# Logarithmic roughening of a deposit with linear levelling

**Question.** A deposit grows on a flat substrate from a bath whose leveller slows growth on crests and speeds it in valleys. In the frame that moves with the mean growth rate, the height $h(\mathbf x,t)$ obeys

$$\frac{\partial h}{\partial t}=\nu\nabla^2h+\eta(\mathbf x,t),\qquad \langle\eta\rangle=0,\qquad \langle\eta(\mathbf x,t)\,\eta(\mathbf x',t')\rangle=2B\,\delta^2(\mathbf x-\mathbf x')\,\delta(t-t').$$

Show that the mean square width of an initially flat deposit is, at late times before saturation,

$$w^2(t)=\frac{B}{4\pi\nu}\left[\ln(2\nu tQ^2)+\gamma\right],$$

where $Q$ is the cutoff wavenumber and $\gamma$ = 0.5772 is Euler's constant. Deduce the growth exponent, and evaluate the width for a model copper deposit grown at 10 mA/cm².

## Premises and conventions

1. The surface is a square of side $L$ with periodic boundaries. The constants $\nu$ and $B$ are positive.
2. Both $h$ and $\eta$ contain only modes with $|\mathbf k|\le Q$. The delta function in the noise covariance is understood within this set of modes.
3. The deposit starts flat: $h(\mathbf x,0)=0$.
4. The Fourier convention is
$$h(\mathbf x,t)=\sum_{\mathbf k}h_{\mathbf k}(t)\,e^{i\mathbf k\cdot\mathbf x},\qquad h_{\mathbf k}=\frac1{L^2}\int h\,e^{-i\mathbf k\cdot\mathbf x}\,d^2x,\qquad \mathbf k=\frac{2\pi}{L}(n_x,n_y),$$
with integer $n_x,n_y$.
5. The width is measured from the instantaneous spatial mean $\bar h(t)$:
$$w^2(t)=\left\langle\frac1{L^2}\int(h-\bar h)^2\,d^2x\right\rangle.$$
6. "Late" means $2\nu tQ^2\gg1$. "Before saturation" means $2\nu t(2\pi/L)^2\ll1$. The second condition is imposed by taking $L\to\infty$ at fixed $t$.

## (a) Variance of one mode

The Laplacian multiplies each Fourier mode by $-k^2$, where $k=|\mathbf k|$. The equation of motion therefore separates:

$$\frac{dh_{\mathbf k}}{dt}=-\nu k^2h_{\mathbf k}+\eta_{\mathbf k}(t).$$

The covariance of the noise modes follows from the convention:

$$\langle\eta_{\mathbf k}(t)\,\eta^*_{\mathbf k'}(t')\rangle=\frac{2B}{L^4}\,\delta(t-t')\int e^{-i(\mathbf k-\mathbf k')\cdot\mathbf x}\,d^2x=\frac{2B}{L^2}\,\delta_{\mathbf k\mathbf k'}\,\delta(t-t').$$

Multiplying the mode equation by the integrating factor $e^{\nu k^2t}$ and using $h_{\mathbf k}(0)=0$ gives

$$h_{\mathbf k}(t)=\int_0^te^{-\nu k^2(t-s)}\,\eta_{\mathbf k}(s)\,ds.$$

The mean square is a double time integral, which the delta function reduces to a single one:

$$\langle|h_{\mathbf k}|^2\rangle=\frac{2B}{L^2}\int_0^te^{-2\nu k^2(t-s)}\,ds=\frac{B}{L^2\nu k^2}\left(1-e^{-2\nu k^2t}\right),\qquad k\neq0.$$

For $2\nu k^2t\ll1$ this reduces to $2Bt/L^2$: the mode accumulates noise without levelling. For $2\nu k^2t\gg1$ it tends to the constant $B/(L^2\nu k^2)$: noise and levelling balance.

## (b) From modes to the width

Subtracting $\bar h$ removes the mode $\mathbf k=0$. Parseval's theorem then gives

$$w^2(t)=\sum_{0<|\mathbf k|\le Q}\langle|h_{\mathbf k}|^2\rangle.$$

Each allowed wavevector occupies an area $(2\pi/L)^2$ of the $\mathbf k$ plane. The function $(1-e^{-2\nu k^2t})/k^2$ extends continuously to $k=0$, where its value is $2\nu t$. At fixed $t$ the sum is thus a Riemann sum of a continuous function on a disc. The missing cell at the origin has the weight $2Bt/L^2$, which vanishes as $L\to\infty$. Hence

$$w^2(t)=\int_{|\mathbf k|\le Q}\frac{d^2k}{(2\pi)^2}\,\frac{B}{\nu k^2}\left(1-e^{-2\nu k^2t}\right).$$

The integrand depends on $k$ alone, so $d^2k=2\pi k\,dk$ and

$$w^2(t)=\frac{B}{2\pi\nu}\int_0^Q\frac{1-e^{-2\nu k^2t}}{k}\,dk.$$

Substitute $u=2\nu k^2t$. Then $dk/k=du/(2u)$, and the upper limit becomes $X=2\nu tQ^2$:

$$w^2(t)=\frac{B}{4\pi\nu}\,E(X),\qquad E(X)=\int_0^X\frac{1-e^{-u}}{u}\,du.$$

This form holds at every $t>0$ in the limit of large $L$.

## (c) The late-time logarithm and its constant

For $X>1$, split the integral at $u=1$:

$$E(X)=\int_0^1\frac{1-e^{-u}}{u}\,du+\ln X-\int_1^X\frac{e^{-u}}{u}\,du.$$

Extend the last integral to infinity and restore the added piece:

$$E(X)=\ln X+C+E_1(X),$$

$$C=\int_0^1\frac{1-e^{-u}}{u}\,du-\int_1^\infty\frac{e^{-u}}{u}\,du,\qquad E_1(X)=\int_X^\infty\frac{e^{-u}}{u}\,du.$$

To find $C$, integrate both of its terms by parts with $\ln u$ as the antiderivative of $1/u$. The first boundary term, $(1-e^{-u})\ln u$, vanishes at $u=1$ and as $u\to0$. The second, $e^{-u}\ln u$, vanishes at $u=1$ and as $u\to\infty$. Therefore

$$\int_0^1\frac{1-e^{-u}}{u}\,du=-\int_0^1e^{-u}\ln u\,du,\qquad \int_1^\infty\frac{e^{-u}}{u}\,du=\int_1^\infty e^{-u}\ln u\,du,$$

and

$$C=-\int_0^\infty e^{-u}\ln u\,du=-\Gamma'(1)=\gamma.$$

The remainder is bounded by replacing $1/u$ with its largest value on the interval, $1/X$:

$$0<E_1(X)<\frac{e^{-X}}{X}.$$

It vanishes as $X\to\infty$. At late times before saturation,

$$\boxed{\,w^2(t)=\frac{B}{4\pi\nu}\left[\ln(2\nu tQ^2)+\gamma\right]\,}$$

## (d) Growth exponent

Define the local exponent as $\beta(t)=d\ln w/d\ln t$. Since $X$ is proportional to $t$,

$$\beta(t)=\frac{1}{2}\,\frac{d\ln E}{d\ln X}=\frac{1-e^{-X}}{2E(X)}.$$

**Early times.** For $X\ll1$, the integrand of $E$ tends to 1, so $E\simeq X$. This gives

$$w^2\simeq\frac{BQ^2t}{2\pi},\qquad \beta\to\frac12.$$

**Late times.** For $X\gg1$,

$$\beta(t)\simeq\frac{1}{2\left[\ln(2\nu tQ^2)+\gamma\right]}\to0.$$

The growth exponent is zero, although $w$ itself grows without bound when $L\to\infty$ is taken first. Each doubling of the time adds the same amount to the mean square width:

$$w^2(2t)-w^2(t)=\frac{B\ln2}{4\pi\nu}.$$

**Saturation.** If $L$ is finite and $t\to\infty$, each exponential in the mode sum vanishes. The width then stops growing at

$$w^2_{\rm sat}=\sum_{0<|\mathbf k|\le Q}\frac{B}{L^2\nu k^2}.$$

The logarithmic law thus belongs to the interval between the relaxation time of the shortest modes and that of the longest.

## (e) Parameters of a plated deposit

Let the mean growth rate be $v$. Suppose that all the current deposits metal from ions of charge number $z$, and that each ion adds a volume $\Omega$. With current density $j$ and elementary charge $e$,

$$v=\frac{j\,\Omega}{ze}.$$

**Levelling.** Let the local rate respond linearly to curvature through a levelling length $\ell$. For small slopes the curvature is $\nabla^2h$, positive in a valley, so the rate is $v(1+\ell\nabla^2h)$. Comparison with the equation of motion gives

$$\nu=v\ell.$$

**Noise.** Let growth occur in independent events, each adding a volume $V_c$ at a random point. Take their number per area and time to be a Poisson process of constant rate $v/V_c$. The covariance of such a process has the strength (volume per event)² × (event rate):

$$2B=V_c^2\,\frac{v}{V_c}=V_cv.$$

With the mean thickness $d=vt$, the result becomes

$$w^2=\frac{V_c}{8\pi\ell}\left[\ln(2\ell dQ^2)+\gamma\right].$$

At fixed $V_c$, $\ell$ and $Q$, the current density enters through the thickness alone.

**Slope condition.** Each mode contributes $k^2\langle|h_{\mathbf k}|^2\rangle$ to the mean square slope. Integration over the disc gives

$$\langle|\nabla h|^2\rangle=\frac{B}{4\pi\nu}\left[Q^2-\frac{1-e^{-X}}{2\nu t}\right]<\frac{BQ^2}{4\pi\nu}.$$

Writing the curvature as $\nabla^2h$ is therefore justified if $BQ^2/(4\pi\nu)\ll1$.

**Curvature condition.** The relative change of the local rate is $\ell\nabla^2h$. Each mode contributes $k^4\langle|h_{\mathbf k}|^2\rangle$ to the mean square of $\nabla^2h$, so

$$\ell^2\langle(\nabla^2h)^2\rangle<\frac{\ell^2B}{2\pi\nu}\int_0^Qk^3\,dk=\frac{\ell^2BQ^4}{8\pi\nu}.$$

The mean square change of the rate is therefore small if $\ell^2BQ^4/(8\pi\nu)\ll1$.

## (f) Numerical illustration: model copper deposit

The deposit grows from divalent copper ions, $z=2$, at 10 mA/cm² for 300 s. The remaining parameters are assumed, so the results describe the model deposit.

| Quantity | Value | Status |
|---|---|---|
| Volume per deposited ion, $\Omega$ | 0.012 nm³ | assumed |
| Volume per growth event, $V_c$ | 1000 nm³ | assumed |
| Levelling length, $\ell$ | 200 nm | assumed |
| Cutoff wavelength, $2\pi/Q$ | 100 nm | assumed |
| Side of the surface, $L$ | 100 μm | assumed |

**Coefficients.** The growth rate is $v$ = 3.74 nm/s, and the mean thickness is $d$ = 1120 nm. It follows that

- $\nu=v\ell$ = 749 nm²/s;
- $B=V_cv/2$ = 1870 nm⁴/s;
- $Q$ = 0.0628 nm⁻¹.

**Conditions.** The late-time parameter is $2\nu tQ^2$ = 1770, which is far above 1. The saturation parameter is $2\nu t(2\pi/L)^2$ = 0.00177, which is far below 1. The bound on the root mean square slope is 0.0280, and its square, 7.85 × 10⁻⁴, is small compared with 1. The bound on the mean square relative change of the rate is 0.0620, which is also small compared with 1. All four conditions are met.

**Width.** The prefactor is $B/(4\pi\nu)$ = 0.199 nm², and the bracket is 8.06. Hence

$$w^2=\frac{B}{4\pi\nu}\left[\ln(2\nu tQ^2)+\gamma\right]$$

gives $w^2$ = 1.60 nm², so that

**$w$ = 1.27 nm.**

**Growth.** The local exponent at this time is $\beta$ = 0.0620. Plating for twice as long doubles the thickness but raises the width only to 1.32 nm.

The plot below shows $w^2$ against plating time for the model deposit at 10 mA/cm², with the other parameters from the table and in the limit of large $L$. The full result $BE(X)/(4\pi\nu)$ lies above the late-time law at first, then merges with it into a straight line on the logarithmic time axis, so each doubling of the time adds the same amount to $w^2$.

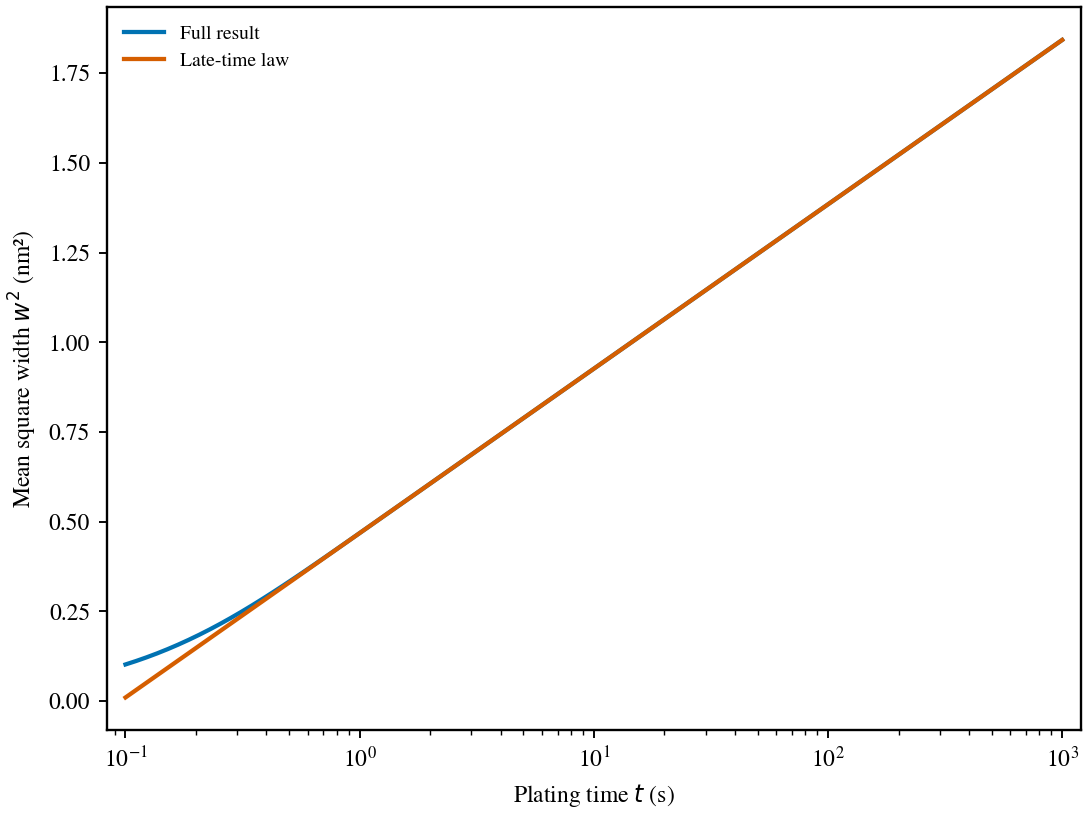

**Effect of levelling.** If $\ell=0$ while the noise and cutoff stay the same, each mode has the variance $2Bt/L^2$. The early-time law $w^2=BQ^2t/(2\pi)$ then holds throughout, and the width after 300 s would be 18.8 nm. In this model, linear levelling reduces the width by a factor of 14.8.